# Margin comments on the stress singularity at a sharp fin foot

**The statement.** At a right-angled fin foot with traction-free faces, an isotropic solid fills a wedge of 270 degrees. Its leading stress varies with the distance $r$ from the corner as $r^{p-1}$, where $p$ is the positive root of

$$\sin\frac{3\pi p}{2}=p .$$

The root is $p=$ 0.5445, so the stress grows as the inverse power 0.4555 of $r$, provided the load gives this term a nonzero amplitude.

### 1. On "wedge": the premises and the angle

The fin and its substrate form one homogeneous, isotropic, linearly elastic continuum, with shear modulus $G>0$ and Poisson ratio $-1<\nu<1/2$. Strains are small, loads act on the undeformed shape, and there is no body force. The fin is long in the direction $z$ and is in plane strain. The corner is sharp, and the elastic energy near it is finite. Tension counts as positive.

The sidewall and the floor enclose an empty quadrant, so the solid occupies the other three quadrants. Put the origin at the corner and measure $\theta$ from the bisector that points into the solid. The sidewall is then $\theta=+\alpha$ and the floor is $\theta=-\alpha$, with $\alpha=3\pi/4$.

### 2. Why no elastic constant appears

Equilibrium is satisfied by an Airy function $\Phi$, with $\sigma_{xx}=\partial_y^2\Phi$, $\sigma_{yy}=\partial_x^2\Phi$ and $\sigma_{xy}=-\partial_x\partial_y\Phi$. Hooke's law in plane strain reads

$$2G\varepsilon_{xx}=(1-\nu)\sigma_{xx}-\nu\sigma_{yy},\quad 2G\varepsilon_{yy}=(1-\nu)\sigma_{yy}-\nu\sigma_{xx},\quad 2G\varepsilon_{xy}=\sigma_{xy}.$$

Inserting these strains in the compatibility condition gives

$$0=\partial_y^2\varepsilon_{xx}+\partial_x^2\varepsilon_{yy}-2\,\partial_x\partial_y\varepsilon_{xy}=\frac{1-\nu}{2G}\,\nabla^4\Phi .$$

The prefactor cancels, leaving $\nabla^4\Phi=0$. Traction conditions involve stresses alone, so neither $G$ nor $\nu$ can enter the exponent. In polar coordinates the stresses are

$$\sigma_{rr}=\frac{\partial_r\Phi}{r}+\frac{\partial_\theta^2\Phi}{r^2},\qquad \sigma_{\theta\theta}=\partial_r^2\Phi,\qquad \sigma_{r\theta}=-\partial_r\!\left(\frac{\partial_\theta\Phi}{r}\right).$$

### 3. Why a power of $r$

The wedge contains no length, so its equation and boundary conditions are unchanged by a rescaling of $r$. We therefore seek solutions $\Phi=r^{p+1}f(\theta)$, allowing $p$ to be complex. Kondrat'ev's theorem for elliptic boundary problems at a corner ensures that these suffice: near a corner with straight, unloaded faces, a finite-energy field has an asymptotic expansion in such solutions, with logarithmic factors possible at multiple roots of the equation for $p$.

The stresses become

$$\sigma_{rr}=r^{p-1}\left[f''+(p+1)f\right],\quad \sigma_{\theta\theta}=p(p+1)\,r^{p-1}f,\quad \sigma_{r\theta}=-p\,r^{p-1}f'. \tag{1}$$

One Laplacian gives $\nabla^2\Phi=r^{p-1}[f''+(p+1)^2f]$. The second acts on the power $r^{p-1}$, so

$$\left[\frac{d^2}{d\theta^2}+(p-1)^2\right]\left[\frac{d^2}{d\theta^2}+(p+1)^2\right]f=0 .$$

For $p\neq0,\pm1$ the general solution is

$$f=A\cos(p+1)\theta+B\cos(p-1)\theta+C\sin(p+1)\theta+D\sin(p-1)\theta. \tag{2}$$

### 4. Which exponents are allowed

The energy density is a positive quadratic form in the stresses and scales as $r^{2\operatorname{Re}p-2}$. With the area element $r\,dr\,d\theta$, the energy within a radius $R$ is proportional to

$$\int_0^R r^{2\operatorname{Re}p-1}\,dr ,$$

which converges if and only if $\operatorname{Re}p>0$. By (1), the stress is unbounded at the corner when $\operatorname{Re}p<1$. A singular term of finite energy therefore lies in the strip $0<\operatorname{Re}p<1$.

### 5. Where the sine equation comes from

Free faces require $\sigma_{\theta\theta}=\sigma_{r\theta}=0$ at $\theta=\pm\alpha$. Since $p(p+1)\neq0$, this means $f(\pm\alpha)=f'(\pm\alpha)=0$. The problem is invariant under $\theta\to-\theta$, so the even and odd parts of (2) must each satisfy these conditions, and it is enough to impose them at $+\alpha$.

Write $a_\pm=(p\pm1)\alpha$, so that $a_+-a_-=2\alpha$ and $a_++a_-=2p\alpha$. The even part obeys

$$\begin{pmatrix}\cos a_+&\cos a_-\\-(p+1)\sin a_+&-(p-1)\sin a_-\end{pmatrix}\begin{pmatrix}A\\B\end{pmatrix}=0 .$$

A nonzero solution needs a vanishing determinant. By the addition formulas, that determinant is

$$(p+1)\sin a_+\cos a_- -(p-1)\cos a_+\sin a_-=p\sin2\alpha+\sin2p\alpha .$$

For the odd part the rows are $(\sin a_+,\ \sin a_-)$ and $((p+1)\cos a_+,\ (p-1)\cos a_-)$, with determinant

$$(p-1)\sin a_+\cos a_- -(p+1)\cos a_+\sin a_-=p\sin2\alpha-\sin2p\alpha .$$

At the fin foot put $L=2\alpha=3\pi/2$, for which $\sin L=-1$. The two conditions become

$$\sin Lp=p\quad\text{(even)},\qquad \sin Lp=-p\quad\text{(odd)}. \tag{3}$$

### 6. The root $p=1$ carries no stress

The odd equation is satisfied by $p=1$, but there $\sin(p-1)\theta$ vanishes identically and (2) is incomplete. The general solution at $p=1$ is

$$f=A\cos2\theta+B+C\sin2\theta+D\theta .$$

For its even part, $f'(\alpha)=2A=0$, and then $f(\alpha)=B=0$. For its odd part, $f'(\alpha)=D=0$, and then $f(\alpha)=-C=0$. Hence $f=0$, and this root adds nothing to the stress.

### 7. Counting the real roots

The function $\sin Lp-p$ is strictly concave on $0<p<2/3$. It starts from zero with slope $L-1>0$ and ends at $-2/3$, so it has one simple zero in that interval. On $2/3\le p\le1$ the sine is not positive, and for $p>1$ it is smaller than $p$, so there is no other positive zero.

The function $\sin Lp+p$ is positive on $0<p\le2/3$ and strictly convex on $2/3<p<1$. It reaches zero at $p=1$ with slope $+1$, so it is negative just below $1$ and has one simple zero between $2/3$ and $1$.

Numerical solution of (3) on these intervals gives:

| Parity | Root $p$ | Stress exponent $p-1$ |
|---|---|---|
| even, $p_s$ | 0.5445 | -0.4555 |
| odd, $p_a$ | 0.9085 | -0.0915 |

### 8. No complex root is more singular

Suppose $p=u+iv$ with $0<u\le1$ and $v\ne0$. Write (3) as $\sin Lp=\eta p$ with $\eta=\pm1$. Its real and imaginary parts give

$$\eta\sin Lu=\frac{u}{\cosh Lv},\qquad \eta\cos Lu=\frac{v}{\sinh Lv},$$

and therefore

$$0<\eta\sin Lu<u,\qquad 0<\eta\cos Lu<\frac1L .$$

For $\eta=+1$ the sine and cosine are both positive, so $Lu<\pi/2$ and $u<1/3$. Then $\sin^2Lu+\cos^2Lu<1/9+1/L^2<1$, which is impossible.

For $\eta=-1$ both are negative, so $\varphi=L(1-u)$ lies between $0$ and $\pi/2$. The inequalities become $\cos\varphi<1-\varphi/L$ and $\sin\varphi<1/L$. Because $\cos\varphi\ge1-\varphi^2/2$, the first requires $\varphi>2/L$. Because $\sin\varphi\ge2\varphi/\pi$, the second requires $\varphi<\pi/(2L)$. These conflict, since $\pi/2<2$.

Thus $p_s$ and $p_a$ supply all the singular terms. Both roots are simple, so neither brings a logarithm. The remaining terms have $\operatorname{Re}p>1$, and their stresses vanish at the corner.

### 9. What "leading" means

Set $p=p_s$. The condition $f(\alpha)=0$ fixes the ratio $b=B/A=-\cos a_+/\cos a_-$, which equals 1.841. Define the amplitude $K$ by $\sigma_{\theta\theta}=Kr^{p-1}$ on the bisector, with no further numerical factor. Then $A=K/[p(p+1)(1+b)]$, and (1) gives

$$\sigma_{\theta\theta}=\frac{Kr^{p-1}}{1+b}\left[\cos(p+1)\theta+b\cos(p-1)\theta\right],$$

$$\sigma_{rr}=\frac{Kr^{p-1}}{1+b}\left[-\cos(p+1)\theta+b\,\frac{3-p}{p+1}\cos(p-1)\theta\right],$$

$$\sigma_{r\theta}=\frac{Kr^{p-1}}{1+b}\left[\sin(p+1)\theta+b\,\frac{p-1}{p+1}\sin(p-1)\theta\right].$$

Plane strain adds $\sigma_{zz}=\nu(\sigma_{rr}+\sigma_{\theta\theta})$. On the faces the tractions vanish, but the stress along the surface, $\sigma_{rr}$, is 0.801 times $Kr^{p-1}$ and is singular too.

Fixing $b$ by the free-face condition settles the angular shape of the leading term, and the plot shows its three in-plane stresses, divided by $Kr^{p-1}$, from the floor ($\theta=-\alpha$) to the sidewall ($\theta=+\alpha$) for $p=p_s=$ 0.5445. The stress $\sigma_{\theta\theta}$ peaks on the bisector, where the shear $\sigma_{r\theta}$ changes sign, and both fall to zero on the faces. The radial stress keeps the sign of $K$ throughout the wedge and ends at 0.801 on either face.

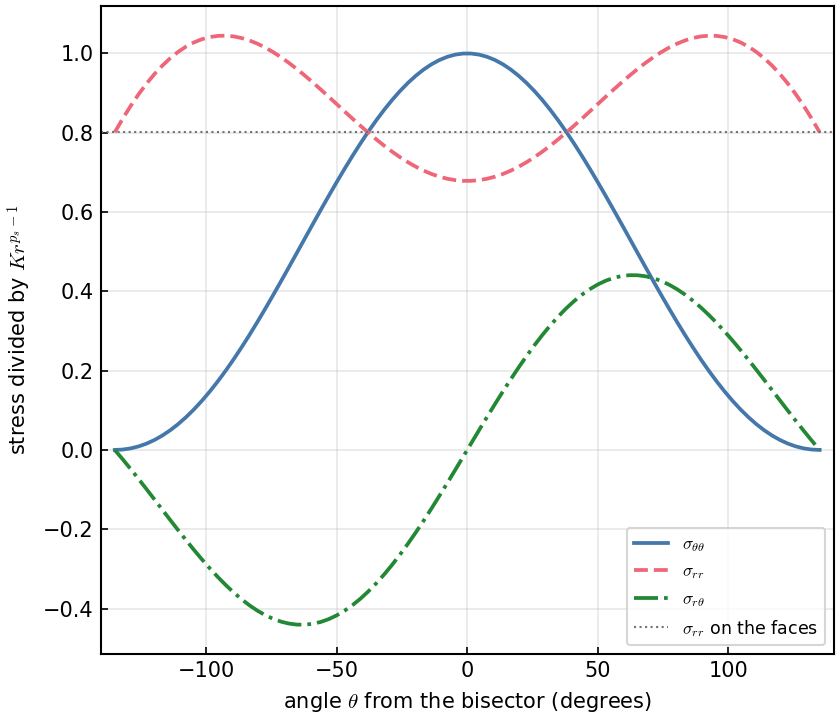

For $K\ne0$, the ratio of the odd term to the even term scales as $r^{p_a-p_s}$. It falls by a factor of 2.31 for each tenfold decrease of $r$ and tends to zero at the corner, which proves the statement.

Parity here refers to the bisector of the corner, not to the midplane of the fin, so the symmetry of a bending load excludes neither term. On the bisector itself an odd $f$ is zero, and the odd term contributes nothing to $\sigma_{\theta\theta}$.

### 10. What the corner leaves undetermined

The local problem is homogeneous, so it does not fix $K$. Let the fin have width $w$ and carry prescribed tractions of scale $\sigma_0$. Linearity makes $K$ proportional to $\sigma_0$, and its dimension is stress times length to the power $1-p_s$. Hence $K=\kappa\,\sigma_0w^{1-p_s}$, and the leading term on the bisector is

$$\sigma_{\theta\theta}(r,0)\simeq\kappa\,\sigma_0\left(\frac{r}{w}\right)^{p_s-1},\qquad r/w\to0. \tag{4}$$

The pure number $\kappa$ depends on the shape of the whole body and on the distribution of the load.

### 11. A capillary load does not change the exponent

Take two fins of height $H$ with a liquid-filled trench of width $s$ between them and dry outer sides. Assume that the meniscus, of surface tension $\gamma$, meets the walls tangentially at their top edges. Its radius is $s/2$, so by the Young–Laplace law the liquid pressure lies below ambient by

$$P=\frac{2\gamma}{s}.$$

Measure stresses from the ambient pressure. The faces of a dry foot are then traction-free. At a wet foot, both sidewall and floor carry a normal tension $P$. The uniform field $\Phi=Pr^2/2$ has $\sigma_{rr}=\sigma_{\theta\theta}=P$ and $\sigma_{r\theta}=0$, so it supplies these tractions. Subtracting it leaves the traction-free problem, and the wet foot has the same exponents as the dry one.

Two loads bend each fin towards the liquid. The suction acts over the height $H$, and the meniscus pulls down along the wet face with force $\gamma$ per unit length, at lever arm $w/2$. Their moment per unit length about the centre of the root section is

$$M=\frac{PH^2}{2}+\frac{\gamma w}{2}.$$

Choose as $\sigma_0$ the edge value of a linear stress distribution with this moment. With $x$ measured from the centre of the section, $M=\int_{-w/2}^{w/2}(2\sigma_0x/w)\,x\,dx=\sigma_0w^2/6$, so

$$\sigma_0=\frac{6M}{w^2}=\frac{6\gamma H^2}{s\,w^2}+\frac{3\gamma}{w}. \tag{5}$$

### 12. Numbers for a tall GaAs fin

Model a GaAs fin and its substrate as the isotropic solid of comment 1. By comment 2, no elastic constant is needed. Take $H=$ 200 nm, $w=$ 30 nm and $s=$ 70 nm. Assume a surface tension $\gamma=$ 0.07 N/m, and assume a shape factor $\kappa=$ 0.4 at the dry foot, which is on the side that the bending stretches. The stresses below rest on these assumptions and are those of the model.

The suction is $P=$ 2 MPa, and (5) gives $\sigma_0=$ 274 MPa. The leading term (4) on the bisector of the dry foot takes these values:

| $r$ (nm) | $\sigma_{\theta\theta}/\sigma_0$ | $\sigma_{\theta\theta}$ (MPa) |
|---|---|---|
| 2 | 1.37 | 376 |
| 1 | 1.88 | 515 |
| 0.5 | 2.58 | 707 |

The stresses are proportional to the assumed $\kappa$ and $\gamma$, while their ratios depend on neither. Each halving of the distance to the corner multiplies the leading stress by $2^{1-p_s}=$ 1.371.